\section*{Residual sodium in an oxide under a phosphosilicate glass}

I want the fraction of a fixed sodium load that stays in an oxide of thickness $d_1$ when the sodium equilibrates with a phosphosilicate glass of thickness $d_2$ on top of it. Index 1 is the oxide and index 2 is the glass. All amounts are per unit area of the stack unless I say otherwise.

\subsection*{Premises}

\begin{enumerate}
\item The stack is closed. No sodium passes into the silicon or leaves through the outer glass surface, so the total areal density $N$ is fixed.
\item Layer $i$ is homogeneous and offers $n_i$ equivalent sites per unit volume. Each site holds at most one sodium atom.
\item I count each sodium atom together with its local compensating charge as one neutral unit. Placing a unit on a site of layer $i$ costs the free energy $g_i$, which does not depend on how many other sites are filled. No macroscopic field enters.
\item The interface between the layers is sharp and stores no sodium of its own.
\item The hold at temperature $T$ lasts until the free energy is at its minimum. The result describes the distribution at that temperature.
\item The load is smaller than the number of sites in either layer: $N<n_1d_1$ and $N<n_2d_2$.
\end{enumerate}

\subsection*{Step 1: free energy and chemical potential}

Let $\theta_i$ be the filled fraction of the sites in layer $i$. For $M$ sites with $M\theta$ of them filled, the number of arrangements is the binomial coefficient $\binom{M}{M\theta}$. For a large area, Stirling's formula gives its logarithm per site as $-\theta\ln\theta-(1-\theta)\ln(1-\theta)$. The free energy per unit volume of layer $i$ is therefore
\begin{equation}
\phi_i(\theta)=n_i\left\{g_i\theta+k_BT\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)\right]\right\}.
\end{equation}
Its second derivative is
\begin{equation}
\phi_i''(\theta)=\frac{n_ik_BT}{\theta(1-\theta)}>0 .
\end{equation}
So $\phi_i$ is strictly convex. By Jensen's inequality, a given amount of sodium in one layer has its lowest free energy when it is spread uniformly. I can thus describe each layer by a single $\theta_i$ and a single concentration $C_i=n_i\theta_i$.

The areal amount in layer $i$ is $N_i=n_id_i\theta_i$, and its free energy per unit area is $d_i\phi_i$. Differentiating with respect to $N_i$ gives the chemical potential
\begin{equation}
\mu_i=\frac{1}{n_i}\frac{d\phi_i}{d\theta_i}=g_i+k_BT\ln\frac{\theta_i}{1-\theta_i}.
\end{equation}

\subsection*{Step 2: equilibrium between the layers}

With $N_2=N-N_1$, the total free energy $\mathcal F$ depends on $N_1$ alone, and
\begin{equation}
\frac{d\mathcal F}{dN_1}=\mu_1-\mu_2 .
\end{equation}
This slope tends to $-\infty$ as $N_1\to0$, because $\mu_1\to-\infty$ there. It tends to $+\infty$ as $N_1\to N$, because then $\mu_2\to-\infty$. Since $\mathcal F$ is a sum of strictly convex functions, the slope rises steadily and crosses zero once. The minimum is the point $\mu_1=\mu_2$, or
\begin{equation}
\frac{\theta_2}{1-\theta_2}=K\,\frac{\theta_1}{1-\theta_1},\qquad
K=\exp\!\left(\frac{g_1-g_2}{k_BT}\right).
\end{equation}
Solving for $\theta_2$,
\begin{equation}
\theta_2=\frac{K\theta_1}{1+(K-1)\theta_1}.
\end{equation}
Multiplying by $n_2$ and dividing by $C_1=n_1\theta_1$, I get the concentration ratio
\begin{equation}
\frac{C_2}{C_1}=\frac{m}{1+(K-1)\theta_1},\qquad m=\frac{n_2}{n_1}K .
\end{equation}
In the dilute limit $(K-1)\theta_1\to0$ the ratio becomes the constant $m$, independent of the sodium load. When $K$ is large, a small $\theta_1$ does not suffice for this: the product $K\theta_1$ has to be small, which means that the glass sites must be sparsely filled too.

\subsection*{Step 3: sodium balance}

Conservation reads
\begin{equation}
N=C_1d_1+C_2d_2 .
\end{equation}
In the dilute limit I insert $C_2=mC_1$, which gives $N=C_1(d_1+md_2)$. The fraction left in the oxide is then
\begin{equation}
f_0=\frac{C_1d_1}{N}=\frac{d_1}{d_1+md_2}=\frac{1}{1+m\,d_2/d_1}.
\end{equation}
This is the result I was after. The glass holds as much sodium as an oxide of thickness $md_2$ would at the same $C_1$, so thickness and affinity enter through their product.

With $a=md_2/d_1$ I have $f_0=1/(1+a)$, and the sensitivity follows by differentiation:
\begin{equation}
\frac{d\ln f_0}{d\ln a}=-\frac{a}{1+a}=-(1-f_0).
\end{equation}
When $f_0$ is small, a small relative error in $m$ therefore passes almost fully into $f_0$, with the opposite sign.

\subsection*{Step 4: what finite filling does}

I also want to know how far the dilute limit can be trusted for a given load. Define
\begin{equation}
\bar\theta=\frac{N}{n_1d_1},\qquad s=(K-1)\bar\theta .
\end{equation}
Here $\bar\theta$ is the filling the oxide would have if it held all the sodium. With $f$ the oxide fraction at finite filling, $\theta_1=f\bar\theta$. Dividing the sodium balance by $N$ and using the full concentration ratio of Step 2,
\begin{equation}
f+\frac{a f}{1+s f}=1 .
\end{equation}
For $K>1$ the denominator exceeds one. Writing the balance as $f=1/[1+a/(1+sf)]$ then shows that $f>f_0$: partial filling of the glass sites leaves more sodium in the oxide.

Multiplying by $1+sf$ and collecting powers of $f$,
\begin{equation}
s f^2+(1+a-s)f-1=0 .
\end{equation}
For $s>0$ the product of the two roots is $-1/s$, so one root is positive, and it is the physical one. In a form that stays regular as $s\to0$ it reads
\begin{equation}
f=\frac{2}{1+a-s+\sqrt{(1+a-s)^2+4s}} .
\end{equation}
At $s=0$ this returns $f_0$. For small $s$ I put $f=f_0+\delta$ into the quadratic, use $(1+a)f_0=1$, and drop products of $s$ and $\delta$:
\begin{equation}
s f_0^2-s f_0+(1+a)\delta=0
\quad\Longrightarrow\quad
\frac{\delta}{f_0}=s f_0(1-f_0).
\end{equation}
This is the first-order relative error of the dilute formula.

\subsection*{Numerical illustration}

I take a field oxide of $d_1=$ 500 nm under $d_2=$ 50 nm of glass, held at 900 $^\circ$C, which is 1173.15 K. The rest is a model system. I assume site densities $n_1=$ 0.1 nm$^{-3}$ and $n_2=$ 0.5 nm$^{-3}$, a site free energy difference $g_1-g_2=$ 0.5 eV at the hold temperature, and a sodium load $N=$ 0.01 nm$^{-2}$. The fractions below belong to this model.

The thermal energy is $k_BT=$ 101 meV, so
\begin{equation}
K=141,\qquad m=\frac{n_2}{n_1}K=703,\qquad a=\frac{md_2}{d_1}=70.3.
\end{equation}
The glass counts as an oxide of thickness $md_2=$ 35.1 $\mu$m. The dilute formula leaves
\begin{equation}
f_0=\frac{1}{1+a}=1.40\,\%
\end{equation}
of the sodium in the oxide, or 140 atoms under each square micrometre.

For the filling correction, $\bar\theta=$ 0.0200 \% and $s=$ 0.0279. The first-order formula gives a relative increase of $f$ by 0.0386 \%, so at this load the dilute result stands to better than one part in a thousand within the model. The assumed affinity matters far more: with half the value of $m$, the dilute fraction would be 2.77 \%.

The plot below shows the oxide fraction against the load $N$, from the value used here to just under the glass capacity $n_2d_2$, with the thicknesses, temperature, site densities and $g_1-g_2$ held at the values above. The full result starts out on the dilute value $f_0=$ 1.40 \% and climbs well above it as the glass sites fill. The first-order formula follows the initial rise but falls far short at high loads.

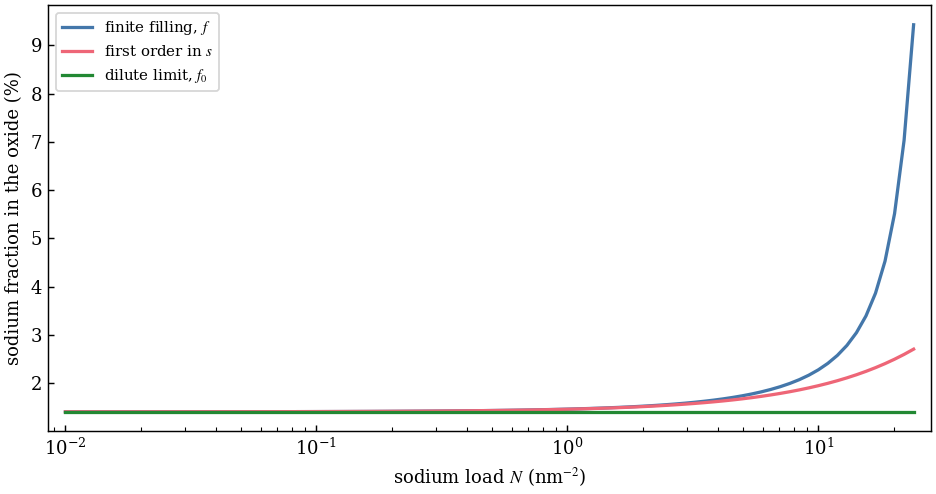

